Dear Clara,

Two identical hexagonal layers, one turned by 30 degrees against the other, have in-plane wave vectors that need four integer indices. The five problems here derive that count and the rotation orders open to each number of indices.

**Conventions.** The order of a matrix $A$ is the smallest $n\ge 1$ with $A^n=I$. Euler's $\varphi(n)$ counts the integers from 1 to $n$ that are coprime to $n$. The cyclotomic polynomial $\Phi_n(x)$ has the primitive $n$-th roots of unity as its simple roots; it is monic, has integer coefficients and degree $\varphi(n)$, and is irreducible over the rationals. Wave vectors include the factor $2\pi$, and a planar wave vector $(q_x,q_y)$ is written as the complex number $q_x+iq_y$. A Fourier module is the set of all integer combinations of finitely many wave vectors, not all zero. Its rank is the number of vectors in a basis that is independent over the integers.

## Problem 1: the building blocks

*An $N\times N$ integer matrix $A$ has order $n$. Which eigenvalues can it have?*

**Solution.** Since $A^n=I$ and $x^n-1$ has distinct roots, $A$ is diagonalisable over the complex numbers and its eigenvalues are $n$-th roots of unity. Let one of them be a primitive $d$-th root. The characteristic polynomial has integer coefficients and $\Phi_d$ is irreducible, so $\Phi_d$ divides it. Dividing out and repeating gives

$$\det(xI-A)=\prod_i\Phi_{d_i}(x),\qquad N=\sum_i\varphi(d_i).$$

The order of a diagonalisable matrix is the least common multiple of the orders of its eigenvalues, so $\mathrm{lcm}(d_i)=n$.

Conversely, the companion matrix of $\Phi_d$ is an integer matrix of order $d$. Placing such blocks on the diagonal realises every list $d_i$ whose least common multiple is $n$.

## Problem 2: the smallest dimension

*Find the smallest dimension $\psi(n)$ of an integer matrix of order $n\ge2$.*

**Solution.** By Problem 1 we minimise $\sum_i\varphi(d_i)$ subject to $\mathrm{lcm}(d_i)=n$. For any $d$, let $s(d)$ be the sum of $\varphi(p^a)$ over the prime powers $p^a$ that exactly divide $d$, with a factor $p^a=2$ left out.

*Lower bound.* The function $\varphi$ is multiplicative, $\varphi(2)=1$, and every other prime power has $\varphi(p^a)=p^{a-1}(p-1)\ge2$. For $x,y\ge2$,

$$xy-x-y=(x-1)(y-1)-1\ge0,$$

so a product of such factors is at least their sum, and $\varphi(d)\ge s(d)$. Each prime power that exactly divides $n$ must exactly divide some $d_i$. Hence $\sum_i\varphi(d_i)\ge\sum_i s(d_i)\ge s(n)$.

*Attainment for $n>2$.* If $n$ has no factor $p^a=2$, take one block for each prime power of $n$. If $n=2m$ with $m>1$ odd, take the blocks for $m$ and replace one $\Phi_{p^a}$ by $\Phi_{2p^a}$. The degree stays the same because $\varphi(2p^a)=\varphi(p^a)$, and the order doubles. Therefore

$$\psi(n)=\sum_{p^a\,\|\,n,\;p^a\neq2}\varphi(p^a)\quad(n>2),\qquad \psi(2)=1,$$

where the last value belongs to the $1\times1$ matrix $-1$. Blocks equal to 1 fill up any larger dimension, so order $n$ occurs in dimension $N$ exactly when $N\ge\psi(n)$.

For example, $\psi(12)=\varphi(4)+\varphi(3)=4$ and $\psi(15)=\varphi(3)+\varphi(5)=6$.

## Problem 3: a rotation in the plane

*A planar Fourier module $M$ is mapped onto itself by the rotation through $2\pi/n$. What ranks can it have?*

**Solution.** The rotation is multiplication by $\zeta=e^{2\pi i/n}$. Collect a basis of $M$ in a row $e=(e_1,\dots,e_r)$. Each $\zeta e_j$ lies in $M$, so there is an integer matrix $A$ with

$$eA=\zeta e,\qquad\text{hence}\qquad e\,\Phi_n(A)=\Phi_n(\zeta)\,e=0.$$

The columns of $\Phi_n(A)$ are integers and the $e_j$ are independent over the integers, so $\Phi_n(A)=0$. Every eigenvalue of $A$ is then a primitive $n$-th root of unity. By Problem 1 the characteristic polynomial is $\Phi_n^k$, and

$$r=k\,\varphi(n),\qquad k=1,2,\dots$$

Every $k$ occurs. Let $\mathbb Z[\zeta]$ be the integer combinations of powers of $\zeta$, and let $t$ be a transcendental real number. Then $\mathbb Z[\zeta]+t\,\mathbb Z[\zeta]+\dots+t^{k-1}\mathbb Z[\zeta]$ has rank $k\varphi(n)$.

This condition can be stricter than that of Problem 2. A matrix of order 15 fits into six dimensions by splitting into blocks of orders 3 and 5. A planar rotation of order 15 cannot split in this way, and its module needs rank $\varphi(15)=8$.

The order $n$ is varied in the plot of the smallest rank $\varphi(n)$ of a planar module, the case $k=1$; the smallest matrix dimension $\psi(n)$ is marked separately where it is lower. The two first differ at the order of this example. The rank rises and falls with $n$, and it reaches the line $n-1$ only at the primes.

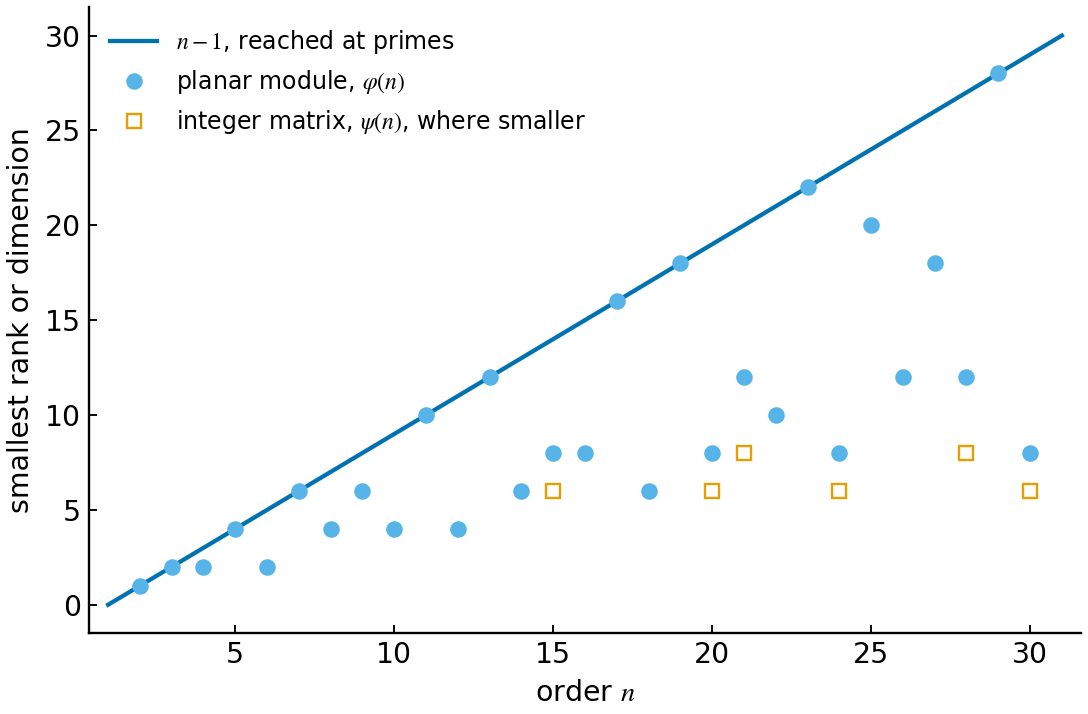

## Problem 4: sorting the orders

*Which rotation orders are possible at ranks 2, 4 and 6?*

**Solution.** Problem 3 requires that $\varphi(n)$ divide the rank. The prime powers with $\varphi\le6$ are

$$\varphi(2)=1,\quad \varphi(3)=\varphi(4)=2,\quad \varphi(5)=\varphi(8)=4,\quad \varphi(7)=\varphi(9)=6.$$

The next powers $2^4,3^3,5^2,7^2$ and all primes from 11 on exceed 6, and $\varphi(p^a)$ grows with $a$. Multiplying coprime entries gives the complete lists:

| $\varphi(n)$ | orders $n$ |
|---|---|
| 1 | 1, 2 |
| 2 | 3, 4, 6 |
| 4 | 5, 8, 10, 12 |
| 6 | 7, 9, 14, 18 |

The values 3 and 5 do not occur, because every factor other than $\varphi(2)=1$ is even.

- **Rank 2** allows 1, 2, 3, 4 and 6, the orders of planar lattices.
- **Rank 4** adds 5, 8, 10 and 12, and no others.
- **Rank 6** adds 7, 9, 14 and 18 to the rank-2 list. It excludes 5, 8, 10 and 12, since 4 does not divide 6.

Orders 7, 9, 14 and 18 thus need at least rank 6.

## Problem 5: the twisted bilayer

*Model 30-degree twisted bilayer graphene by two identical, rigid, flat hexagonal layers with an assumed lattice constant $a=$ 0.25 nm. Find the rank and the highest rotation order of its in-plane Fourier module, and the positions of some short wave vectors.*

**Solution.** The shortest nonzero reciprocal vectors of one layer have length

$$b=\frac{4\pi}{\sqrt3\,a},$$

which is 29.0 nm⁻¹ for the model. Put one of them on the real axis and let $\zeta=e^{i\pi/6}$. Layer 1 has the reciprocal basis $b,\ b\zeta^2$, and layer 2 has $b\zeta,\ b\zeta^3$. Together they generate

$$M=\{\,b(n_0+n_1\zeta+n_2\zeta^2+n_3\zeta^3)\,\},\qquad n_j\ \text{integer}.$$

Since $\Phi_{12}(x)=x^4-x^2+1$ has degree 4, the four generators are independent over the integers, and **the rank is 4**.

Multiplication by $\zeta$ takes the reciprocal lattice of layer 1 to that of layer 2, and that of layer 2 back to that of layer 1. With $\zeta^4=\zeta^2-1$ its matrix, acting on the column of indices $(n_0,n_1,n_2,n_3)$, is

$$A=\begin{pmatrix}0&0&0&-1\\1&0&0&0\\0&1&0&1\\0&0&1&0\end{pmatrix},\qquad A^6=-I,\qquad \det(xI-A)=x^4-x^2+1.$$

So $A$ has order 12, and by Problem 4 rank 4 permits no higher one. **The module has a twelvefold rotation.**

For positions, take powers of $1-\zeta$. From $|1-\zeta|^2=2-2\cos(\pi/6)=2-\sqrt3$ it follows that $M$ contains vectors of length

$$q_k=b\,(2-\sqrt3)^{k/2},\qquad k=1,2,\dots$$

| $k$ | $(n_0,n_1,n_2,n_3)$ of $b(1-\zeta)^k$ | $q_k$ (nm⁻¹) |
|---|---|---|
| 1 | $(1,-1,0,0)$ | 15.0 |
| 2 | $(1,-2,1,0)$ | 7.78 |
| 3 | $(1,-3,3,-1)$ | 4.03 |
| 4 | $(0,-4,7,-4)$ | 2.08 |

Because $2-\sqrt3<1$, the lengths $q_k$ tend to zero. The module has no shortest nonzero vector and is therefore not a lattice.

For your diffraction pattern, suppose that each layer transfers only its own reciprocal vectors. Scattering by one layer alone then reaches the union of the two hexagonal lattices. Scattering by both in succession has its possible positions at the sums of one vector from each layer, and these sums are all of $M$. In the table, $n_0,n_2$ belong to layer 1 and $n_1,n_3$ to layer 2.

A third layer shows the next step. Turn three identical hexagonal layers by $0$, $\pi/9$ and $2\pi/9$, and let $\eta=e^{i\pi/9}$. Their reciprocal bases are $b(1,\eta^3)$, $b(\eta,\eta^4)$ and $b(\eta^2,\eta^5)$. These are $b$ times the first six powers of $\eta$, which are independent because $\Phi_{18}(x)=x^6-x^3+1$ has degree 6. Multiplication by $\eta$ permutes the three lattices, so this stack has an eighteenfold module of rank 6: its wave vectors need six indices where the bilayer needs four.

With best regards,
Anton